# The Abel–Plana formula and the zero-point energy of a shorted line

The zero-point energy of the ideal shorted line of Section 4 is a divergent sum over modes. With a frequency cutoff, the sum splits into an integral, which carries the divergence, and a remainder, which stays finite when the cutoff is removed. The Abel–Plana formula gives that remainder. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises

Let $z=x+iy$, and let $f$ satisfy three conditions.

- **(A)** $f$ is analytic on an open set containing $\operatorname{Re}z\ge 0$.
- **(B)** For each positive integer $N$ there are constants $C_N$ and $b_N<2\pi$ with $|f(x+iy)|\le C_N e^{b_N|y|}$ for $0\le x\le N$.
- **(C)** As $N\to\infty$, $\int_0^N f\,dx$ converges, $f(N)\to0$, and
$$B_N=i\int_0^\infty\frac{f(N+it)-f(N-it)}{e^{2\pi t}-1}\,dt\to0 .$$

A primed sum $\sum'$ gives weight $\tfrac12$ to each finite end term: to $n=0$ and $n=N$ in a finite sum, to $n=0$ in an infinite one.

## 2. Two kernels with poles at the integers

Define
$$g_+(z)=\frac1{e^{-2\pi iz}-1},\qquad g_-(z)=\frac1{e^{2\pi iz}-1}.$$

Since $|e^{-2\pi iz}|=e^{2\pi y}$, we have $|g_+|\le 1/(e^{2\pi y}-1)$ for $y>0$. Likewise $|g_-|\le1/(e^{2\pi|y|}-1)$ for $y<0$. Each kernel therefore suppresses $f$ in its own half-plane, by (B).

**Predict:** what is $g_++g_-$ on the real axis between the integers?

With $q=e^{2\pi ix}$,
$$g_++g_-=\frac{q}{1-q}+\frac1{q-1}=-1. \tag{1}$$

At an integer $n$, the residue is the reciprocal of the derivative of the denominator: $-1/(2\pi i)$ for $g_+$ and $+1/(2\pi i)$ for $g_-$.

## 3. The finite formula

Take the rectangle with corners $0,\ N,\ N+iY,\ iY$, traversed counterclockwise. Pass above each integer on an arc of radius $\varepsilon$, so that no pole lies inside. Cauchy's theorem makes the integral of $fg_+$ around it zero.

**Predict:** what does the arc above an interior integer contribute as $\varepsilon\to0$?

The arc turns through the angle $-\pi$, so it gives
$$i(-\pi)\left(-\frac{1}{2\pi i}\right)f(n)=\frac{f(n)}2 .$$
The quarter arcs at $0$ and $N$ give $f(0)/4$ and $f(N)/4$. Together the arcs give $\tfrac12\sum'f(n)$.

The top side vanishes as $Y\to\infty$ by (B). On both vertical sides $g_+=1/(e^{2\pi y}-1)$, because $0$ and $N$ are integers. Let $J_\varepsilon$ be $[0,N]$ without the $\varepsilon$-neighbourhoods of the integers. Then, with $o(1)$ denoting terms that vanish as $\varepsilon\to0$,
$$\int_{J_\varepsilon}fg_+\,dx+\frac12\sum_{n=0}^{N}{}'f(n)+i\int_\varepsilon^\infty\frac{f(N+iy)-f(iy)}{e^{2\pi y}-1}\,dy=o(1). \tag{2}$$

Now use the mirror-image rectangle below the axis with $g_-$, again running left to right along the axis. The arcs below the poles turn through $+\pi$, and the residue has the opposite sign, so the arc terms are again $\tfrac12\sum'f(n)$. On the vertical sides $z=N-iy$ and $z=-iy$, so $dz=-i\,dy$, which gives
$$\int_{J_\varepsilon}fg_-\,dx+\frac12\sum_{n=0}^{N}{}'f(n)-i\int_\varepsilon^\infty\frac{f(N-iy)-f(-iy)}{e^{2\pi y}-1}\,dy=o(1). \tag{3}$$

**Predict:** why add (2) and (3) before letting $\varepsilon\to0$?

In the sum, (1) replaces the singular kernels by $-1$. The vertical integrals contain the differences $f(it)-f(-it)$ and $f(N+it)-f(N-it)$, which are $O(t)$ at small $t$ and cancel the $1/t$ singularity of $1/(e^{2\pi t}-1)$. The limit exists:
$$\sum_{n=0}^{N}{}'f(n)-\int_0^Nf\,dx=i\int_0^\infty\frac{f(it)-f(-it)}{e^{2\pi t}-1}\,dt-B_N. \tag{4}$$

Let $N\to\infty$ and use (C). Moving $f(0)/2$ to the right yields the **Abel–Plana formula**:
$$\boxed{\sum_{n=0}^\infty f(n)-\int_0^\infty f\,dx=\frac{f(0)}2+i\int_0^\infty\frac{f(it)-f(-it)}{e^{2\pi t}-1}\,dt} \tag{5}$$

## 4. The line shorted at both ends

Let the voltage on a lossless line of length $L$ obey $\partial_t^2V=v^2\partial_x^2V$ with constant $v$ and $V(0)=V(L)=0$. The modes are $\sin(n\pi x/L)$ with $\omega_n=n\pi v/L$, $n=1,2,\dots$. Each is a harmonic oscillator with ground-state energy $\hbar\omega_n/2$.

Insert the cutoff $e^{-\tau\omega_n}$ with $\tau>0$, and set $\delta=\pi v\tau/L$:
$$E_\tau(L)=\frac{\pi\hbar v}{2L}\sum_{n=0}^\infty f(n),\qquad f(z)=z\,e^{-\delta z}.$$

This $f$ is entire, and $|e^{-\delta z}|=e^{-\delta x}$, so (A) and (B) hold. For (C), $f$ decays exponentially on the real axis, and $f'$ is also a polynomial times $e^{-\delta z}$. Hence $|f(N+it)-f(N-it)|\le 2t\,e^{-\delta N}Q(N+t)$ with a polynomial $Q$, and $B_N\to0$.

**Predict:** what is the sign of $i[f(it)-f(-it)]$ at small $\delta t$?

It is negative:
$$i[f(it)-f(-it)]=i\cdot it\,(e^{-i\delta t}+e^{i\delta t})=-2t\cos\delta t .$$

With $f(0)=0$ and $\int_0^\infty f\,dx=1/\delta^2$, formula (5) gives
$$E_\tau(L)=\frac{\hbar L}{2\pi v\tau^2}-\frac{\pi\hbar v}{L}\int_0^\infty\frac{t\cos\delta t}{e^{2\pi t}-1}\,dt. \tag{6}$$

The first term is proportional to $L$. To see what it does, place a movable short at $L$ on a line of fixed total length $\Lambda$, shorted at its ends. The first terms of the two sections add to $\hbar\Lambda/(2\pi v\tau^2)$, which does not depend on $L$. Subtract this constant.

In the second term, $|t\cos\delta t|\le t$, so dominated convergence permits $\tau\to0$ under the integral. Expanding $1/(e^{2\pi t}-1)$ in a geometric series,
$$\int_0^\infty\frac{t\,dt}{e^{2\pi t}-1}=\sum_{m=1}^\infty\frac1{(2\pi m)^2}=\frac{\zeta(2)}{4\pi^2}=\frac1{24}. \tag{7}$$

The two sections then have the energy $-\frac{\pi\hbar v}{24}\left(\frac1L+\frac1{\Lambda-L}\right)$. For $\Lambda\to\infty$ the second part vanishes, leaving
$$\boxed{E(L)=-\frac{\pi\hbar v}{24L}} \tag{8}$$

**Check by a second route.** Summing the series directly gives
$$\sum_{n=0}^\infty n e^{-\delta n}=\frac{e^{-\delta}}{(1-e^{-\delta})^2}=\frac1{4\sinh^2(\delta/2)}=\frac1{\delta^2}-\frac1{12}+O(\delta^2).$$
The constant $-\frac1{12}$, multiplied by $\pi\hbar v/(2L)$, reproduces (8).

The sum and the integral rise together as $\delta\to0$, while the integral minus the sum levels off at $\frac1{12}$. All three are plotted for $f(z)=z\,e^{-\delta z}$ against $\delta=\pi v\tau/L$, with both axes logarithmic.

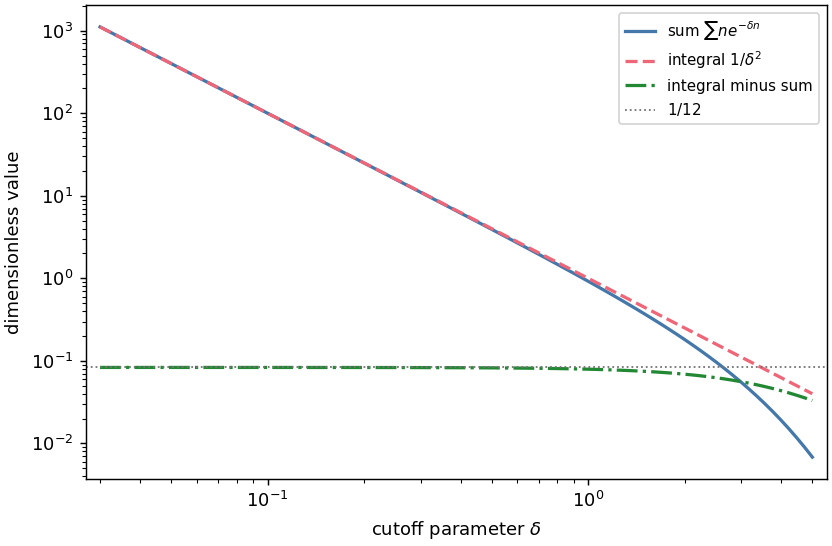

## 5. Ideal parallel plates

Consider two perfectly conducting plates of spacing $a$ in vacuum, with area $A$ large enough for the parallel wave vector $\mathbf k$ to be treated as continuous. The frequencies are $\omega=c\sqrt{k^2+(n\pi/a)^2}$, with one polarization for $n=0$ and two for $n\ge1$.

**Predict:** how does the polarization count enter the sum?

It produces the half weight of the primed sum:
$$\frac{E_\tau}{A}=\hbar\sum_{n=0}^{\infty}{}'\int_0^\infty\frac{k\,dk}{2\pi}\,\omega\,e^{-\tau\omega}.$$

Substitute $u=a\omega/(\pi c)$, so that $k\,dk=(\pi/a)^2u\,du$, and set $\delta=\pi c\tau/a$:
$$\frac{E_\tau}{A}=\frac{\pi^2\hbar c}{2a^3}\sum_{n=0}^{\infty}{}'\Phi(n),\qquad \Phi(z)=e^{-\delta z}\left(\frac{z^2}{\delta}+\frac{2z}{\delta^2}+\frac2{\delta^3}\right). \tag{9}$$

Here $\Phi(n)=\int_n^\infty u^2e^{-\delta u}\,du$. As a polynomial times $e^{-\delta z}$, $\Phi$ satisfies (A)–(C) by the argument of Section 4. Since $\Phi'(z)=-z^2e^{-\delta z}$, integrating along the imaginary axis gives
$$i[\Phi(it)-\Phi(-it)]=-2\int_0^t s^2\cos\delta s\,ds\;\longrightarrow\;-\frac{2t^3}3\qquad(\delta\to0).$$
Its modulus is at most $2t^3/3$, so dominated convergence applies again. The required integral is
$$\int_0^\infty\frac{t^3\,dt}{e^{2\pi t}-1}=\frac{6\,\zeta(4)}{(2\pi)^4}=\frac1{240}.$$

The remainder $\sum'\Phi(n)-\int_0^\infty\Phi\,dx$ therefore tends to $-\frac23\cdot\frac1{240}=-\frac1{360}$. The integral equals $6/\delta^4$ and contributes $3\hbar a/(\pi^2c^3\tau^4)$ to $E_\tau/A$. This is proportional to $a$, so it adds to a constant when a movable plate divides a fixed total spacing. Subtracting that constant and sending the outer plate to infinity leaves
$$\boxed{\frac EA=-\frac{\pi^2\hbar c}{720\,a^3}} \tag{10}$$

## 6. Numerical illustration: a shorted niobium coplanar resonator

Model the resonator as the line of Section 4, shorted at both ends. The niobium conductors are taken as lossless and without kinetic inductance. The length is 10 mm. The effective permittivity, defined by $v=c/\sqrt{\varepsilon_{\rm eff}}$, is assumed to be 6 and independent of frequency.

**Predict:** what fraction of the lowest mode's zero-point energy is $|E|$?

Since $\omega_1=\pi v/L$, equation (8) reads $E=-\hbar\omega_1/24$. Its magnitude is $\frac1{12}$ of $\hbar\omega_1/2$.

| Quantity | Value for the model |
|---|---|
| Wave speed $v$ | 1.22 × 10⁸ m/s |
| Lowest frequency $v/(2L)$ | 6.12 × 10⁹ Hz |
| Zero-point energy of the lowest mode, $\hbar\omega_1/2$ | 1.27 × 10⁻⁵ eV |
| Finite length-dependent energy $E(L)$ | −1.05 × 10⁻⁶ eV |

At fixed $v$ this energy falls as the line is shortened, because $dE/dL=\pi\hbar v/(24L^2)>0$.